# Margin comments on the double-descent risk of a minimum-norm soft sensor

**The line under comment.** A soft sensor predicts etch rate from $p$ whitened optical emission channels. It is trained on $n$ wafers and passes through all $n$ readings with the smallest possible coefficient norm. For $p>n+1$ its expected squared error on a new wafer is

$$R(p)=s^2+b^2\left(1-\frac np\right)+\frac{s^2\,n}{p-n-1}. \tag{1}$$

Here $b$ is the norm of the true coefficient vector and $s^2>0$ is the noise variance. The comments below prove (1), locate its divergence, and determine how far the error falls beyond it.

## 1. On "whitened channels": the premises

Let $x\in\mathbb R^p$ be the column of channel values of one wafer and $y$ its etch rate, measured from the known population mean. The premises are:

- The components of $x$ are independent standard normal variables, and different wafers are independent.
- $y=x^T\beta+\varepsilon$, with a fixed vector $\beta$ of norm $\|\beta\|=b$.
- The noises $\varepsilon$ have mean zero and variance $s^2$, and are independent of one another and of all channel values. They need not be normal.
- The new wafer $(x_0,y_0)$ follows the same law and is independent of the training wafers.

Two points hide in the word "whitened". First, whitening makes channels uncorrelated, with unit variance. Independence follows if the raw channels are jointly normal, because a linear map keeps them jointly normal, and uncorrelated jointly normal variables are independent. Second, the whitening must use the population mean and covariance. The sample covariance of $n$ wafers is built from $n$ centred rows that sum to zero, so its rank is at most $n-1<p$ and it has no inverse.

The channels are now pure numbers, so $b$ and $s$ both carry the unit of etch rate. Since $\operatorname{Var}(x^T\beta)=\beta^T\beta=b^2$, the norm $b$ is the standard deviation of the part of the etch rate that the channels carry. The total variance of $y$ is $b^2+s^2$.

## 2. On "passes through all readings": why a solution exists

Stack the training wafers as rows $x_1^T,\dots,x_n^T$ of the $n\times p$ matrix $X$, and their rates and noises as $y=X\beta+\varepsilon$. From here on, $y$ and $\varepsilon$ without an index are these $n$-vectors. Let

$$G=XX^T .$$

For $p\ge n$ this matrix is invertible with probability one. To see this, add the rows one at a time. The rows before row $i$ span a subspace of dimension at most $i-1<p$. Row $i$ is independent of them and has a density on $\mathbb R^p$, so it falls into that subspace with probability zero. Hence the $n$ rows are linearly independent. If $Gu=0$, then $\|X^Tu\|^2=u^TGu=0$, so $X^Tu=0$ and $u=0$.

## 3. On "smallest norm": the formula for the coefficients

The claim is that

$$\hat\beta=X^TG^{-1}y \tag{2}$$

is the interpolating vector of least norm. It interpolates, since $X\hat\beta=GG^{-1}y=y$. Any other interpolating vector is $\hat\beta+v$ with $Xv=0$ and $v\neq0$. Then

$$\hat\beta^Tv=y^TG^{-1}Xv=0,\qquad \|\hat\beta+v\|^2=\|\hat\beta\|^2+\|v\|^2>\|\hat\beta\|^2 .$$

So the minimiser is unique and is given by (2).

## 4. On "error on a new wafer": from prediction to coefficients

Hold the training data fixed. The prediction error on the new wafer is

$$y_0-x_0^T\hat\beta=\varepsilon_0+x_0^T(\beta-\hat\beta).$$

Square it and average over the new wafer. The cross term vanishes because $\varepsilon_0$ has mean zero and is independent of $x_0$. The last term uses $E[x_0x_0^T]=I$, where $I$ is the identity matrix:

$$E\left[(y_0-x_0^T\hat\beta)^2\mid X,\varepsilon\right]=s^2+(\beta-\hat\beta)^T I\,(\beta-\hat\beta)=s^2+\|\hat\beta-\beta\|^2. \tag{3}$$

Whitening enters here: it turns a prediction error into a plain distance between coefficient vectors. The first term of (1) is the noise of the new wafer itself.

## 5. On the missing cross term: an orthogonal split

Insert $y=X\beta+\varepsilon$ into (2) and write $P=X^TG^{-1}X$:

$$\hat\beta-\beta=-(I-P)\beta+X^TG^{-1}\varepsilon. \tag{4}$$

The matrix $P$ is symmetric, and $P^2=X^TG^{-1}GG^{-1}X=P$. It is the orthogonal projector onto the span of the training rows. Also

$$(I-P)X^T=X^T-X^TG^{-1}G=0,$$

so the two parts of (4) are orthogonal for each draw of wafers and noise, before any averaging. The squared length of the second part is $\varepsilon^TG^{-1}XX^TG^{-1}\varepsilon=\varepsilon^TG^{-1}\varepsilon$. Therefore

$$\|\hat\beta-\beta\|^2=\beta^T(I-P)\beta+\varepsilon^TG^{-1}\varepsilon. \tag{5}$$

The first term is signal lost in directions which the training wafers do not span. The second is training noise that interpolation has written into the coefficients.

## 6. On the factor $1-n/p$: symmetry instead of integration

The mean of $P$ follows from two symmetries of independent standard normal channels. The entries of a projector have absolute value at most one, so the mean exists.

*Sign flips.* Reverse the sign of channel $j$ on all wafers. The law of $X$ is unchanged, $G$ is unchanged, and $P_{jk}$ changes sign for $k\ne j$. Hence $E[P_{jk}]=-E[P_{jk}]=0$.

*Permutations.* Exchange channels $j$ and $k$. The law of $X$ is again unchanged, while $P_{jj}$ and $P_{kk}$ trade places. So all diagonal means are equal.

Their sum is fixed by the trace, which can be permuted cyclically:

$$\operatorname{tr}P=\operatorname{tr}(G^{-1}XX^T)=n .$$

Together these give

$$E[P]=\frac np\,I,\qquad E\left[\beta^T(I-P)\beta\right]=b^2\left(1-\frac np\right). \tag{6}$$

The direction of $\beta$ has dropped out. It makes no difference whether the signal sits in one channel or is spread over all of them.

## 7. On calling that term "bias"

The name is correct with the training channels $X$ held fixed. Averaged over noise alone, $\hat\beta$ is $P\beta$, and its squared distance from $\beta$ is $\beta^T(I-P)\beta$.

If the wafers are redrawn as well, the mean coefficient vector for $p>n+1$ is $(n/p)\beta$. Its squared distance from $\beta$ is $b^2(1-n/p)^2$. The rest of the term is variance caused by the choice of wafers:

$$b^2\left(1-\frac np\right)-b^2\left(1-\frac np\right)^2=b^2\,\frac np\left(1-\frac np\right).$$

Both conventions give the same total error.

## 8. On the noise term: a trace made of distances

The training noises have mean zero and covariance $s^2I$, independent of $X$. Averaging the second term of (5) over them gives

$$E\left[\varepsilon^TG^{-1}\varepsilon\mid X\right]=s^2\operatorname{tr}G^{-1}. \tag{7}$$

The diagonal entries of $G^{-1}$ have a geometric meaning. Let $r_i$ be the part of row $x_i$ orthogonal to the span of the other $n-1$ rows. Then

$$(G^{-1})_{ii}=\frac1{\|r_i\|^2}. \tag{8}$$

For the proof, let $e_i$ be the $i$-th unit vector of $\mathbb R^n$ and put $u_i=X^TG^{-1}e_i$. This vector lies in the span of the rows. Since $Xu_i=e_i$, it is orthogonal to the other rows and satisfies $x_i^Tu_i=1$. Within the $n$-dimensional row span, the vectors orthogonal to the other $n-1$ rows form a line, and $r_i$ lies on it. So $u_i=c\,r_i$. From $x_i^Tr_i=\|r_i\|^2$ it follows that $c=1/\|r_i\|^2$, and thus $\|u_i\|^2=1/\|r_i\|^2$. On the other hand, $\|u_i\|^2=e_i^TG^{-1}GG^{-1}e_i=(G^{-1})_{ii}$. This proves (8).

A wafer whose channel pattern is almost a combination of the others has a short $r_i$. Fitting its noise then takes a long coefficient vector.

## 9. On $p-n-1$: where the extra one comes from

Fix the other $n-1$ rows. The vectors orthogonal to them form a subspace of dimension

$$m=p-(n-1)=p-n+1 .$$

Row $x_i$ is independent of this subspace. In an orthonormal basis of the subspace, its components are $m$ independent standard normal variables. Hence $\|r_i\|^2$ has the chi-square law with $m$ degrees of freedom, whatever the other rows are. For $m>2$ its mean reciprocal is

$$E\left[\frac1{\|r_i\|^2}\right]=\int_0^\infty\frac1t\,\frac{t^{m/2-1}e^{-t/2}}{2^{m/2}\Gamma(m/2)}\,dt
=\frac{2^{m/2-1}\,\Gamma(m/2-1)}{2^{m/2}\,\Gamma(m/2)}=\frac1{m-2}. \tag{9}$$

The last step uses $\Gamma(m/2)=(m/2-1)\Gamma(m/2-1)$. With $m-2=p-n-1$ and $n$ equal diagonal means,

$$E\left[\operatorname{tr}G^{-1}\right]=\frac n{p-n-1}\qquad(p>n+1). \tag{10}$$

The mean of $\|r_i\|^2$ is $m$, but the mean of its reciprocal is $1/(m-2)$, not $1/m$. This shift by two turns $p-n+1$ into $p-n-1$.

**Assembly.** Average (3) over the training data, using (5), (6), (7) and (10). The three contributions are $s^2$, $b^2(1-n/p)$ and $s^2n/(p-n-1)$. Their sum is (1), which is thereby proved.

## 10. On "diverges near $p=n$": which counts are infinite

Near $t=0$ the integrand in (9) behaves as $t^{m/2-2}$, whose integral diverges for $m\le2$. This covers $m=1$ and $m=2$, that is, $p=n$ and $p=n+1$. All terms are non-negative, so the expected error is infinite at both counts. By comment 2, $G$ is still invertible with probability one there. Each single sensor therefore has finite coefficients, and it is the average over training sets that diverges.

For $p<n$, take the ordinary least-squares fit. By the argument of comment 2 applied to columns, $H=X^TX$ is invertible with probability one, and

$$\hat\beta-\beta=H^{-1}X^T\varepsilon,\qquad E\left[\|\hat\beta-\beta\|^2\mid X\right]=s^2\operatorname{tr}H^{-1}.$$

The $p$ columns of $X$ are independent standard normal vectors in $\mathbb R^n$. So comments 8 and 9 apply with $n$ and $p$ exchanged:

$$R_<(p)=s^2+\frac{s^2\,p}{n-p-1}=\frac{s^2(n-1)}{n-p-1}\qquad(p<n-1). \tag{11}$$

At $p=n-1$ the chi-square law has two degrees of freedom, and the mean is infinite again. The peak therefore covers three counts: $n-1$, $n$ and $n+1$. Below it, (11) rises with $p$, because the model is complete at each $p$ and an added channel brings no missing signal. The descent that (1) describes is the one above the peak.

## 11. On "falls again": how far

To compare different $p$, a convention is needed: $b$ and $s$ keep their values while $p$ changes. Each $p$ is then its own model, with the same predictable variance $b^2$ carried by $p$ channels. Treat $p$ in (1) as a real variable:

$$R'(p)=n\left[\frac{b^2}{p^2}-\frac{s^2}{(p-n-1)^2}\right]. \tag{12}$$

For $p>n+1$ this is negative exactly when $b(p-n-1)<sp$, or

$$(b-s)\,p<b\,(n+1).$$

*Case $b\le s$.* The left side of $b(p-n-1)<sp$ is at most $s(p-n-1)$, which is less than $sp$. The error falls for all $p>n+1$.

*Case $b>s$.* The error falls up to

$$p_*=\frac{b\,(n+1)}{b-s} \tag{13}$$

and rises afterwards. To get the value at the minimum, note that $p_*-n-1=s(n+1)/(b-s)$. Then

$$R(p_*)=s^2+b^2-\frac{nb(b-s)}{n+1}+\frac{ns(b-s)}{n+1}=s^2+b^2-\frac{n\,(b-s)^2}{n+1}. \tag{14}$$

Since $R$ falls before $p_*$ and rises after it, the best whole number of channels is $p_*$ itself or one of its two whole neighbours.

In both cases $R(p)\to s^2+b^2$ as $p\to\infty$. This limit is the error of a sensor that ignores the channels and reports the population mean. The interpolating sensor beats that constant when $b^2n/p>s^2n/(p-n-1)$. For $b>s$ this means

$$p>p_0=\frac{b^2(n+1)}{b^2-s^2}. \tag{15}$$

For $b\le s$ the inequality has no solution, since then $b^2(p-n-1)<s^2p$. The fall beyond the peak is in that case a descent towards the constant's error from above.

## 12. Numerical illustration: an etch-rate sensor trained on 50 wafers

Take a model etch process with $n=$ 50 training wafers. The signal norm $b=$ 0.8 Å/s and the noise standard deviation $s=$ 0.2 Å/s are assumed parameters, so the results belong to this model. Here $b>s$, and the second case of comment 11 applies.

Equation (13) gives $p_*=$ 68 channels, a whole number. The table lists the terms of (1). Its first row lies below the peak and uses (11), where no signal is lost.

| Channels $p$ | Lost signal (Å²/s²) | Fitted noise (Å²/s²) | Expected squared error (Å²/s²) | Its square root (Å/s) |
|---|---|---|---|---|
| 25 | 0 | 0.0417 | 0.0817 | 0.286 |
| 52 | 0.0246 | 2 | 2.06 | 1.44 |
| 56 | 0.0686 | 0.400 | 0.509 | 0.713 |
| 68 | 0.169 | 0.118 | 0.327 | 0.572 |
| 120 | 0.373 | 0.0290 | 0.442 | 0.665 |
| 400 | 0.560 | 0.00573 | 0.606 | 0.778 |

The constant predictor has expected squared error $s^2+b^2=$ 0.680 Å²/s². At 52 channels the interpolating sensor is worse than that constant, because the fitted noise dominates. By (15) it is better from 55 channels on. Its lowest expected squared error, at 68 channels, is 0.327 Å²/s². Beyond that count the lost signal grows faster than the fitted noise shrinks, and the error climbs back towards the constant's value. With 25 channels, least squares has a lower error than the minimum above the peak: in this model the second descent does not reach the level of that smaller sensor.

The plot below shows the expected squared error (1) above the peak, together with its lost-signal and fitted-noise terms, for $n=$ 50 wafers, $b=$ 0.8 Å/s and $s=$ 0.2 Å/s. As channels are added, the fitted noise falls and the lost signal rises. Together with the constant $s^2$ they give an error that drops below the constant predictor's value, passes its minimum at $p_*=$ 68 and then climbs back towards that value from below.

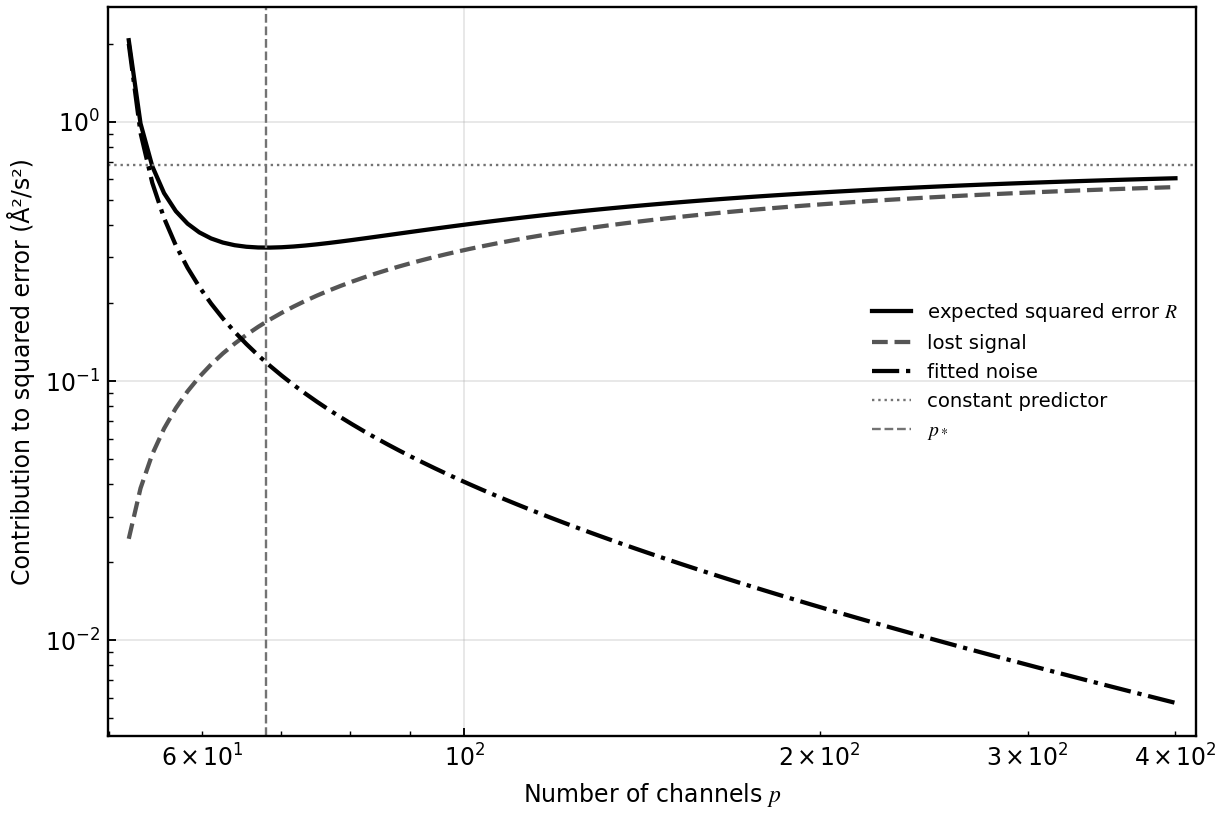

